# Optimum gate width of a planar power MOSFET cell

**Lecturer:** We take an n-channel vertical double-diffused MOSFET (VDMOS) built from parallel stripes. One cell has pitch $p$ across the stripes and length $Z$ along them. Its gate, of width $W_G$, spans the gap between two p-type bodies. Electrons leave the two sources, cross two surface channels, meet under the gate, and flow down through the neck between the bodies into the drift layer.

**Student:** A wider gate opens the neck. Why not make it as wide as possible?

**Lecturer:** Because a wider cell also takes more chip area. The quantity to minimise is the specific resistance $R$, which is the cell resistance times the cell area $pZ$. These are the premises:

- The drain voltage is small, and source and body are grounded.
- The neck has vertical walls and uniform doping.
- The accumulation layer under the gate drops no voltage, so the top of the neck is an equipotential.
- The plane at the bottom of the bodies is an equipotential too, and below it the current fills the whole pitch uniformly.
- Source, contact and substrate resistances are set to zero.

## Problem 1: From gate width to neck width

*The body junction lies a distance $s$ inside each gate edge. The neck has donor density $N_J$ and permittivity $\varepsilon\varepsilon_0$, and the junction has built-in potential $\phi$. The depletion charge on the neck side takes up all of $\phi$. Find the conducting neck width $a$ and the part $c$ of the pitch that does not conduct as neck.*

**Student:** Isn't the neck just the gap between the two junctions, $W_G-2s$?

**Lecturer:** That gap still contains two depleted strips. Let $x$ be the distance from a junction into the neck and $w$ the depletion width. With full depletion, Gauss's law gives the field magnitude

$$E(x)=\frac{qN_J(w-x)}{\varepsilon\varepsilon_0},\qquad 0\le x\le w .$$

Its integral must equal the built-in potential:

$$\phi=\int_0^w E\,dx=\frac{qN_Jw^2}{2\varepsilon\varepsilon_0}
\quad\Rightarrow\quad w=\sqrt{\frac{2\varepsilon\varepsilon_0\phi}{qN_J}} .$$

Each side of the gate loses $s+w$, so

$$a=W_G-2(s+w).$$

If neighbouring gates are separated by a window of width $W_W$, the pitch is $p=W_G+W_W$. Hence

$$p=a+c,\qquad c=W_W+2(s+w).$$

**Student:** You call $c$ fixed, but it contains part of the gate.

**Lecturer:** It contains the part that stays put. We hold $W_W$, $s$ and $w$ constant while the gate is widened, so every added micrometre of gate is an added micrometre of $a$. Minimising over $W_G$ is therefore the same as minimising over $a$, provided we add $2(s+w)$ back at the end.

## Problem 2: The channel term

*Each channel has length $L_{ch}$, constant mobility $\mu$, oxide capacitance per area $C_{ox}$ and threshold voltage $V_T<V_G$. Find the channel contribution to $R$.*

**Lecturer:** Let $v$ be the channel potential relative to the source. In the gradual-channel approximation the mobile sheet charge has magnitude $C_{ox}(V_G-V_T-v)$. With a voltage $V$ along one channel, current continuity gives

$$I_1=\frac{\mu C_{ox}Z}{L_{ch}}\int_0^V (V_G-V_T-v)\,dv .$$

The slope $dI_1/dV$ at $V=0$ is the conductance of one channel,

$$G_1=\frac{\mu C_{ox}Z(V_G-V_T)}{L_{ch}} .$$

**Student:** The current passes through a channel and then the neck. Where would a factor of 2 come from?

**Lecturer:** From the other source. Each electron crosses one channel, but the cell has two, and both feed the same neck. They are in parallel, so the cell's channel resistance is $1/(2G_1)$. Multiplying by the area $pZ$ gives

$$R_{ch}=\frac{pZ}{2G_1}=A\,p,\qquad A=\frac{L_{ch}}{2\mu C_{ox}(V_G-V_T)} .$$

**Student:** So the channel gets worse when I widen the gate, although the channel itself hasn't changed?

**Lecturer:** Its resistance in ohms hasn't changed. The area charged to it has, and $R_{ch}$ is proportional to that area. The unit of $A$ is ohm times length, so $Ap$ has the unit of a specific resistance.

## Problem 3: The neck term

*The bodies are $x_p$ deep, and the undepleted neck has resistivity $\rho_J$. Find the neck contribution to $R$.*

**Lecturer:** A horizontal slice of thickness $dy$ has cross-section $aZ$ and resistance $\rho_J\,dy/(aZ)$. The slices are in series:

$$R_J=pZ\int_0^{x_p}\frac{\rho_J\,dy}{aZ}=B\,\frac{p}{a},\qquad B=\rho_Jx_p .$$

**Student:** Shouldn't this one be halved as well, since there are two sources?

**Lecturer:** No. There is one neck, and it carries the sum of the two channel currents. You could cut it down the middle, but each half would then have width $a/2$ and twice the resistance. Putting the halves in parallel returns the same $R_J$.

**Student:** And for a very wide neck this term vanishes?

**Lecturer:** It tends to $B$, because $p/a=1+c/a$ tends to 1. In that limit the whole cell area conducts as neck, and a layer of thickness $x_p$ and resistivity $\rho_J$ remains.

## Problem 4: The optimum

*Minimise $R(a)=Ap+Bp/a$ over $a>0$, with $p=a+c$ and $A$, $B$, $c$ positive constants.*

**Lecturer:** Expand the product first:

$$R(a)=\left(A+\frac Ba\right)(a+c)=Ac+B+Aa+\frac{Bc}{a} .$$

Two terms do not depend on $a$, one rises with $a$, and one falls.

**Student:** I'd set the derivative to zero, $A-Bc/a^2=0$. But that shows a stationary point, and you'll ask whether it is the lowest one.

**Lecturer:** Completing the square answers that without a derivative:

$$Aa+\frac{Bc}{a}=2\sqrt{ABc}+\left(\sqrt{Aa}-\sqrt{\frac{Bc}{a}}\right)^2 .$$

The square is never negative, and it is zero at a single positive $a$, where $Aa=Bc/a$. Therefore

$$a_{opt}=\sqrt{\frac{Bc}{A}},\qquad R_{min}=Ac+B+2\sqrt{ABc}=\left(\sqrt{Ac}+\sqrt B\right)^2 .$$

By Problem 1 the gate itself must have the width

$$W_{G,opt}=\sqrt{\frac{Bc}{A}}+2(s+w).$$

**Student:** My real device also has a drift layer. Doesn't that spoil the minimum?

**Lecturer:** Under our premises the current fills the pitch below the bodies. A drift layer of thickness $t_D$ and resistivity $\rho_D$ then adds $R_D=\rho_Dt_D$, which does not contain $a$. It raises the whole curve and leaves $a_{opt}$ where it was.

## Problem 5: Balance and tolerance

*Find the channel and neck terms at the optimum. Then find the excess resistance when the neck width is $t\,a_{opt}$ instead of $a_{opt}$.*

**Student:** The first part is easy. At an optimum between two losses, the losses are equal.

**Lecturer:** Insert $a_{opt}$ and see:

$$R_{ch}=A(a_{opt}+c)=\sqrt{Ac}\left(\sqrt{Ac}+\sqrt B\right),$$

$$R_J=B\left(1+\frac{c}{a_{opt}}\right)=\sqrt{B}\left(\sqrt{Ac}+\sqrt B\right).$$

Their ratio is $R_{ch}/R_J=\sqrt{Ac/B}$, which equals 1 when $Ac=B$ and not otherwise. What balances is the pair of parts that vary with $a$, namely $Aa$ and $Bc/a$. The constant parts $Ac$ and $B$ take no share in the trade.

**Student:** Then how carefully must I hit the width?

**Lecturer:** At $a=t\,a_{opt}$ the varying parts are $t\sqrt{ABc}$ and $\sqrt{ABc}/t$. Subtracting their minimum $2\sqrt{ABc}$ gives

$$\Delta R=\sqrt{ABc}\left(t+\frac1t-2\right)=\sqrt{ABc}\,\frac{(t-1)^2}{t} .$$

Replacing $t$ by $1/t$ changes nothing, so a neck twice too wide costs as much as one half as wide as it should be.

**Student:** That's still in terms of $A$, $B$ and $c$. Can you give me a bound without them?

**Lecturer:** Yes. Put $r=\sqrt{Ac/B}$. Then $\sqrt{ABc}=Br$ and $R_{min}=B(1+r)^2$, so

$$\frac{\Delta R}{R_{min}}=\frac{r}{(1+r)^2}\,\frac{(t-1)^2}{t}\le\frac{(t-1)^2}{4t} .$$

The inequality follows from $(1+r)^2-4r=(1-r)^2\ge0$. For $t=2$ or $t=1/2$ the excess is at most one eighth of $R_{min}$.

## Problem 6: The gate voltage moves the optimum

*A cell has an assumed threshold voltage of 3 V. By what factor does $a_{opt}$ change if the gate voltage is 5 V instead of 10 V?*

**Student:** A weaker gate drive means more resistance, so I'd open the neck to compensate.

**Lecturer:** Follow the formula. $B$ and $c$ do not contain $V_G$, while $A$ is proportional to $1/(V_G-V_T)$. Hence

$$a_{opt}\propto\sqrt{V_G-V_T} .$$

The factor is 0.535, so the neck should become narrower.

**Student:** Why narrower, when the neck resistance then rises?

**Lecturer:** Because the added resistance sits in the channel, and the channel term is $A$ times the pitch. With a larger $A$, each micrometre of pitch costs more. Shrinking the cell packs more channels into the same area, and that gain outweighs the loss in the neck until $Aa=Bc/a$ again.

**Student:** Suppose I keep the cell designed for 10 V and drive it at 5 V.

**Lecturer:** Then its neck is too wide by the factor $t=$ 1.87. The bound of Problem 5 says that the sum of channel and neck terms exceeds its minimum at 5 V by at most 10.1 percent.

## Problem 7: A 100 V silicon VDMOS at $V_G=$ 10 V

*Find the optimum gate width and the specific resistance of the model cell below. Check that its drift layer can hold the depletion region at a drain voltage of 100 V.*

**Lecturer:** For silicon we take the compiled static dielectric constant $\varepsilon=$ 11.7 (300 K, Ioffe Institute). The other parameters are assumed and define a model device:

| Assumed parameter | Value |
|---|---|
| Threshold voltage $V_T$ | 3 V |
| Channel length $L_{ch}$ | 1 µm |
| Source overlap under the gate | 0.3 µm |
| Channel mobility $\mu$ | 400 cm²/(V s) |
| Oxide thickness | 50 nm |
| Oxide relative permittivity | 3.9 |
| Window $W_W$ | 4 µm |
| Body depth $x_p$ | 1.5 µm |
| Neck doping $N_J$ | 10¹⁶ cm⁻³ |
| Built-in potential at the neck $\phi$ | 0.8 V |
| Electron mobility in neck and drift layer | 1200 cm²/(V s) |
| Drift doping $N_D$ | 2 × 10¹⁵ cm⁻³ |
| Drift thickness $t_D$ | 10 µm |
| Built-in potential at the drift layer | 0.76 V |

**Student:** Geometry first. The junction lies one source overlap plus one channel length inside the gate edge, so $s=$ 1.30 µm. Problem 1 gives $w=$ 0.322 µm and $c=$ 7.24 µm.

**Lecturer:** Now the two coefficients. $C_{ox}$ is the oxide permittivity divided by its thickness, and Problem 2 then gives $A=$ 0.259 Ω cm. The neck resistivity is $\rho_J=1/(qN_J\mu_n)=$ 0.520 Ω cm, where $\mu_n$ is the mobility in neck and drift layer and every donor supplies one electron. Hence $B=$ 0.0780 mΩ cm².

**Student:** Then $a_{opt}=\sqrt{Bc/A}=$ 4.68 µm. That's my gate width.

**Lecturer:** That's your neck width. The gate must also cover $s+w$ on each side, so

$W_{G,opt}=$ **7.92 µm**, with a pitch of 11.9 µm.

The minimum of the channel and neck terms together is

$R_{min}=(\sqrt{Ac}+\sqrt B)^2=$ **0.507 mΩ cm²**.

**Student:** I'd like to see that it really is a minimum. Let me halve and double the neck width.

| Neck width (µm) | Gate width (µm) | $R_{ch}$ (mΩ cm²) | $R_J$ (mΩ cm²) | Sum (mΩ cm²) |
|---|---|---|---|---|
| 2.34 | 5.58 | 0.248 | 0.320 | 0.568 |
| 4.68 | 7.92 | 0.308 | 0.199 | 0.507 |
| 9.35 | 12.6 | 0.429 | 0.138 | 0.568 |

**Lecturer:** The first and last sums agree, as the symmetry between $t$ and $1/t$ requires. Each exceeds the minimum by 11.9 percent, within the bound of one eighth. In the middle row the channel term is larger than the neck term, so the optimum is not a point of equal losses.

The channel and neck terms are equal at a gate width of 6.26 µm, whereas their sum is lowest at 7.92 µm. The plot shows both terms and their sum against $W_G$ at $V_G=$ 10 V, with the window held at 4 µm and the other parameters at their values for the model cell. The sum climbs steeply when the gate is too narrow and only slowly when it is too wide.

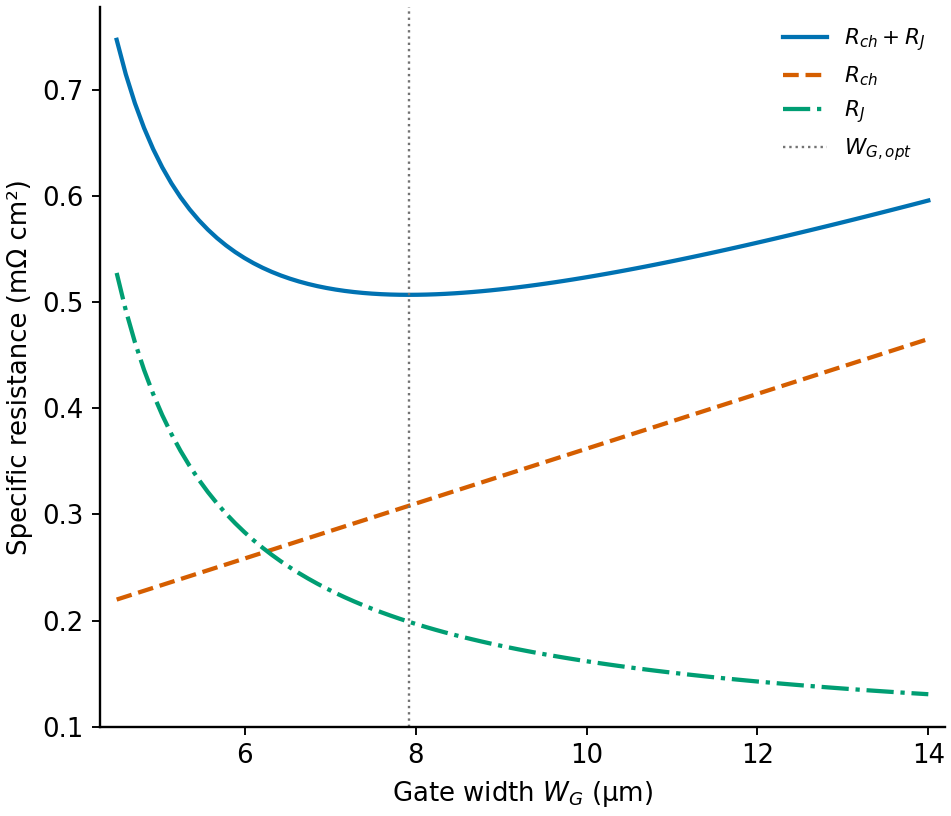

**Student:** So far the 100 V has done nothing.

**Lecturer:** It enters through the drift layer. Treat the bottom of the body as a plane junction, with all the voltage on the drift side. The depletion formula of Problem 1 applies with $N_J$ replaced by $N_D$, and with $\phi$ replaced by the drain voltage plus the built-in potential at the drift layer. The depletion width is 8.07 µm, which fits into the 10 µm layer. Its specific resistance in the on-state is

$R_D=\dfrac{t_D}{qN_D\mu_n}=$ 2.60 mΩ cm².

**Student:** That's more than the channel and neck together. Then why optimise the gate at all?

**Lecturer:** Because the gate width cannot change $R_D$, but it does change the rest. The total at the optimum is 3.11 mΩ cm². Doubling or halving the neck width adds 1.94 percent to this total. For the model cell at $V_G=$ 10 V, the gate width that minimises the total is the same 7.92 µm that minimises the channel and neck terms.